APPENDIX. MEAN VOLTAGE OF A DUAL-FREQUENCY MATRIX SHEATH

Conventions. The electrode surface lies at x = 0 and the plasma on the side x > 0. The sheath fills 0 < x < s(t), where s(t) is the moving sheath edge. Positive ions of charge e have a prescribed density n, uniform in space and constant in time. Electrons and negative ions are absent from the sheath. For x > s(t) the plasma is neutral and free of field. The voltage V(t) is the potential of the plasma minus that of the electrode. Subscripts l and h mark the low and the high angular frequency, ω_l and ω_h, and all amplitudes are peak values. A bar denotes an average over a long time. The abbreviation K = e n/(2ε₀) is used throughout.

PROBLEM 1. FROM CURRENT TO SHEATH MOTION

Find the sheath voltage V as a function of s. Then find the motion of the edge when the alternating current density through the sheath is

J(t) = J_l sin(ω_l t) + J_h sin(ω_h t + φ),

counted positive from the electrode towards the plasma. Particle currents are left out of the alternating current balance.

Solution. Gauss's law in the sheath is ∂E/∂x = e n/ε₀. With E = 0 at the edge x = s, integration gives

E(x,t) = −(e n/ε₀) [s(t) − x],  0 < x < s(t).

The field points to the electrode. The voltage is the integral of −E across the sheath:

V(t) = (e n/ε₀) ∫₀^s (s − x) dx = e n s²/(2ε₀) = K s(t)².

With particle currents left out, the current in the sheath is the displacement current

J = ε₀ ∂E/∂t = −e n ds/dt.

It does not depend on x, as continuity of the total current requires. Integration over time gives

s(t) = s₀ + s_l cos(ω_l t) + s_h cos(ω_h t + φ),

s_l = J_l/(e n ω_l),  s_h = J_h/(e n ω_h).

The current therefore fixes the two amplitudes, while the mean position s₀ enters as a constant of integration. A further condition has to supply it.

PROBLEM 2. THE MEAN POSITION OF THE EDGE

The sheath just collapses: the greatest lower bound of s(t) over all times is zero. Find s₀ when ω_h/ω_l is irrational, that is, when the frequencies are incommensurate.

Solution. Each cosine is at least −1, so

s(t) ≥ s₀ − s_l − s_h

at every time. It remains to show that s(t) comes arbitrarily close to this bound.

The low-frequency term has its minimum −s_l at the times t_m = (2m + 1)π/ω_l, with m an integer. From one such time to the next, the phase of the high-frequency term advances by 2πω_h/ω_l. Since ω_h/ω_l is irrational, Kronecker's theorem states that these phases, taken modulo 2π, lie densely on the circle. Some of them therefore lie as close as desired to π, where the high-frequency term equals −s_h.

The greatest lower bound of s(t) is thus s₀ − s_l − s_h. Setting it to zero gives

s₀ = s_l + s_h.

The phase φ has dropped out. The same argument applied to the maxima shows that the least upper bound of s(t) is s₀ + s_l + s_h = 2(s_l + s_h). The least upper bound of the voltage is then

V_sup = 4(s_l + s_h)² K.

PROBLEM 3. THE MEAN VOLTAGE AND THE SOURCE OF ITS CROSS TERM

Average V(t) for the motion found in Problems 1 and 2. Identify the step at which the product s_l s_h enters the mean.

Solution. Write α = ω_l t and β = ω_h t + φ. The square of the edge position is

s² = s₀² + 2s₀ (s_l cos α + s_h cos β) + s_l² cos²α + s_h² cos²β + 2 s_l s_h cos α cos β.

The terms linear in a cosine average to zero. Each squared cosine averages to 1/2. The last term can be written as

2 s_l s_h cos α cos β = s_l s_h [cos(α + β) + cos(α − β)].

It oscillates at ω_h + ω_l and at ω_h − ω_l. Both frequencies differ from zero, so this term averages to zero as well. For any two distinct positive frequencies, then,

V̄ = K (s₀² + s_l²/2 + s_h²/2).

With s₀ = s_l + s_h this becomes

V̄ = (e n/(2ε₀)) [ (3/2) s_l² + (3/2) s_h² + 2 s_l s_h ].

The cross term 2 s_l s_h comes from s₀². It does not come from a correlation between the two oscillations, whose product has zero mean. The mechanism is geometric. A second oscillation would carry the edge past the electrode if the mean position stayed where it was. The collapse condition therefore moves the mean position outwards by s_h, and the voltage is quadratic in that position.

The mean can be compared with the upper bound of the voltage from Problem 2. Since

(3/2) s_l² + (3/2) s_h² + 2 s_l s_h = (3/2)(s_l + s_h)² − s_l s_h,

the ratio is

V̄/V_sup = 3/8 − s_l s_h/[4(s_l + s_h)²].

For a single frequency the ratio is 3/8. The inequality 4 s_l s_h ≤ (s_l + s_h)² shows that the ratio is smallest for equal amplitudes, where it equals 5/16.

PROBLEM 4. THE MEAN VOLTAGE IS NOT ADDITIVE

Let V_l be the mean voltage when the low-frequency current flows alone, and V_h the mean voltage when the high-frequency current flows alone. The density n and the current amplitudes are the same as in the combined discharge, and the sheath just collapses in each case. Express V̄ through V_l and V_h, and find the largest ratio of V̄ to V_l + V_h.

Solution. Setting one amplitude to zero in the result of Problem 3 gives

V_l = (3/2) K s_l²,  V_h = (3/2) K s_h².

Hence √(V_l V_h) = (3/2) K s_l s_h, and the cross term is

2 s_l s_h K = (4/3) √(V_l V_h).

The combined mean voltage is therefore

V̄ = V_l + V_h + (4/3) √(V_l V_h).

With the amplitude ratio r = s_h/s_l, division by V_l + V_h yields

V̄/(V_l + V_h) = 1 + 4r/[3(1 + r²)].

From (1 − r)² ≥ 0 it follows that 2r ≤ 1 + r², with equality at r = 1. The largest ratio is thus 5/3, reached when the two amplitudes are equal.

The amplitudes of Problem 1 turn the mean voltage into a function of the currents:

V̄ = [1/(2 e n ε₀)] [ 3J_l²/(2ω_l²) + 3J_h²/(2ω_h²) + 2J_l J_h/(ω_l ω_h) ].

At fixed currents the mean voltage is inversely proportional to the ion density. The amplitude ratio

r = (J_h/J_l)(ω_l/ω_h)

does not contain the density.

PROBLEM 5. FREQUENCIES IN A RATIONAL RATIO

Two generators locked to each other can have ω_h/ω_l = p/q, with p and q positive integers without a common factor. The lower bound of s(t) then depends on the phase φ. Bound the resulting change of s₀ and of V̄.

Solution. The inequality s(t) ≥ s₀ − s_l − s_h still holds, so the collapse condition gives s₀ ≤ s_l + s_h.

For a bound from the other side, consider again the minima of the low-frequency term. From one minimum to the next, the high-frequency phase advances by 2πp/q. Because p and q have no common factor, q successive minima give q different phases, spaced evenly by 2π/q on the circle. At least one of them lies within π/q of the phase π, at which the high-frequency term has its minimum.

Start from that low-frequency minimum and move to the nearby high-frequency minimum. The time shift is at most π/(q ω_h). During this shift the low-frequency phase changes by at most

ω_l π/(q ω_h) = π/p.

At the shifted time the high-frequency term equals −s_h, and the low-frequency term is at most −s_l cos(π/p). The edge position there is no larger than s₀ − s_h − s_l cos(π/p). Since s(t) is never negative, this quantity cannot be negative. Together the two bounds read

s_l cos(π/p) + s_h ≤ s₀ ≤ s_l + s_h.

The averaging in Problem 3 required distinct frequencies and no irrational ratio, so V̄ = K(s₀² + s_l²/2 + s_h²/2) remains valid. The mean voltage lies below the incommensurate result by an amount δV that satisfies

0 ≤ δV ≤ K [ (s_l + s_h)² − (s_l cos(π/p) + s_h)² ]
  = K s_l [1 − cos(π/p)] { s_l [1 + cos(π/p)] + 2 s_h }.

The bound tends to zero as p grows at fixed amplitudes. The incommensurate formula thus gives the upper end of the range that a locked phase can produce.

PROBLEM 6. FROM MEAN VOLTAGE TO ION ENERGY

Ions cross the sheath without collisions. They are treated as a test current: its density J_i towards the electrode is taken as uniform and steady, and its own space charge is left out of Gauss's law. Find the mean energy gained per ion. Then find how this energy changes when a high-frequency current is added at fixed J_l.

Solution. The field does work on the ions at the rate per unit area

∫₀^s J_i |E| dx = J_i V(t).

The long-time average of this rate is J_i V̄. The kinetic energy stored in the sheath stays bounded, so its change contributes nothing to a long-time average. Ions enter and leave at the rate J_i/e per unit area. The mean energy gained per ion is therefore

W̄ = J_i V̄/(J_i/e) = e V̄.

This fixes the mean of the energy distribution and leaves its shape open.

Consider first a fixed density n. Adding the high-frequency current raises the mean energy from e V_l to e V̄. By Problem 4 the relative rise is

(V̄ − V_l)/V_l = r² + 4r/3.

The term 4r/3 is the cross term, and r² is the mean voltage that the high-frequency current would produce alone, divided by V_l. The cross term is the larger of the two for r < 4/3. Its share of the rise is

(4r/3)/(r² + 4r/3) = 4/(4 + 3r),

which tends to 1 as r tends to zero. A small high-frequency current thus acts on the ion energy in first order, through the cross term, and in second order through its own mean voltage.

Now let the density change together with the high-frequency current, from n to n′, with both current amplitudes held fixed. Since V̄ is inversely proportional to the density and r does not depend on it, the new mean energy divided by the original e V_l is

(n/n′)(1 + r² + 4r/3).

The ion energy rises if n′/n < 1 + r² + 4r/3, and it falls if n′/n exceeds this value. The statement that the high-frequency current raises the ion energy thus carries a condition on the density. At fixed density the condition is met for every r > 0.

The relation can also be inverted. At fixed density, a prescribed relative rise ρ requires r² + 4r/3 = ρ, whose positive root is

r = −2/3 + √(4/9 + ρ).

The high-frequency current amplitude that produces this rise is J_h = r J_l ω_h/ω_l.

PROBLEM 7. A CF₄ ETCHER DRIVEN AT 2 AND 27 MHz

A model CF₄ etcher is driven at 2 MHz and 27 MHz. The sheath at the wafer electrode has an assumed uniform density of singly charged positive ions n = 5 × 10¹⁵ m⁻³. The assumed current density amplitudes are J_l = 30 A/m² and J_h = 100 A/m². The sheath just collapses, and the premises of Problems 1 and 6 hold.

(a) Find the amplitudes of the sheath motion.
(b) Find the mean voltage, its three parts and the mean ion energy gain.
(c) Bound the effect of the relative phase.
(d) Find the density increase that would cancel the rise in ion energy.
(e) Find the high-frequency current density that raises the mean ion energy by the fraction 0.5 at fixed density and fixed J_l.

Solution.

(a) Problem 1 gives

s_l = J_l/(e n ω_l) = 2.98 mm,
s_h = J_h/(e n ω_h) = 0.736 mm.

The amplitude ratio is r = 0.247. The high-frequency current is the larger one, yet its sheath motion is the smaller one, because the amplitude contains the factor 1/ω.

(b) The parts of the mean voltage for incommensurate frequencies are

low frequency alone, (3/2) K s_l²: 603 V
high frequency alone, (3/2) K s_h²: 36.7 V
cross term, 2 s_l s_h K: 198 V
sum V̄: 838 V

The mean energy gain is e V̄ = 838 eV per ion. Without the high-frequency current it would be 603 eV. The rise amounts to 235 eV, and the cross term supplies the fraction 0.844 of it. In this model the high-frequency current raises the ion energy mainly through the cross term. The rise is 6.40 times the energy that the same high-frequency current would give the ions if it flowed alone.

The combined mean voltage V̄ rises with a finite slope from J_h = 0, whereas the sum V_l + V_h of the separate mean voltages starts out flat. Both are plotted against J_h for incommensurate frequencies, with n = 5 × 10¹⁵ m⁻³, J_l = 30 A/m² and the nominal frequencies of 2 and 27 MHz held fixed. The gap between the curves is the cross term, which grows in proportion to J_h.

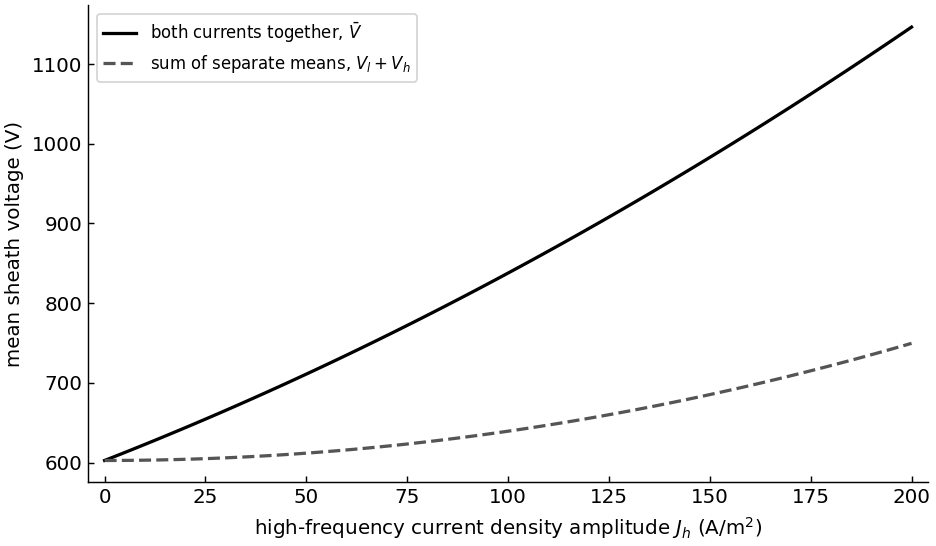

The ion mass does not appear in these values. Under the stated premises, the mean energy gain is the same for every singly charged positive ion species that crosses the sheath.

(c) The nominal frequencies have the rational ratio 27/2. If the generators are locked, Problem 5 applies with p = 27, and the mean position of the edge satisfies

3.696 mm ≤ s₀ ≤ 3.716 mm.

The mean voltage then lies below the value in (b) by at most 6.76 V. This bound is smaller than the cross term and also smaller than the part due to the high frequency alone. The upper end of the range is reached at φ = −π/2. At the time t = π/ω_l the low-frequency term then has its minimum, and the high-frequency phase is 27π/2 − π/2 = 13π, an odd multiple of π, so the high-frequency term has its minimum too. For this phase the incommensurate formula gives the mean voltage of the locked discharge without a correction.

(d) By Problem 6 the rise is cancelled when the density grows by the factor

n′/n = 1 + r² + 4r/3 = 1.39.

If the added high-frequency power raises the density by less than this factor at fixed current amplitudes, the mean ion energy goes up. If it raises the density by more, the mean ion energy goes down.

(e) With ρ = 0.5, the required amplitude ratio is

r = −2/3 + √(4/9 + ρ) = 0.305.

The corresponding current density amplitude is

J_h = r J_l ω_h/ω_l = 124 A/m².

The result of the chain for this etcher is a mean sheath voltage of 838 V, of which 198 V is the cross term. That part exists because both oscillations share one sheath, whose mean width must make room for the sum of their amplitudes.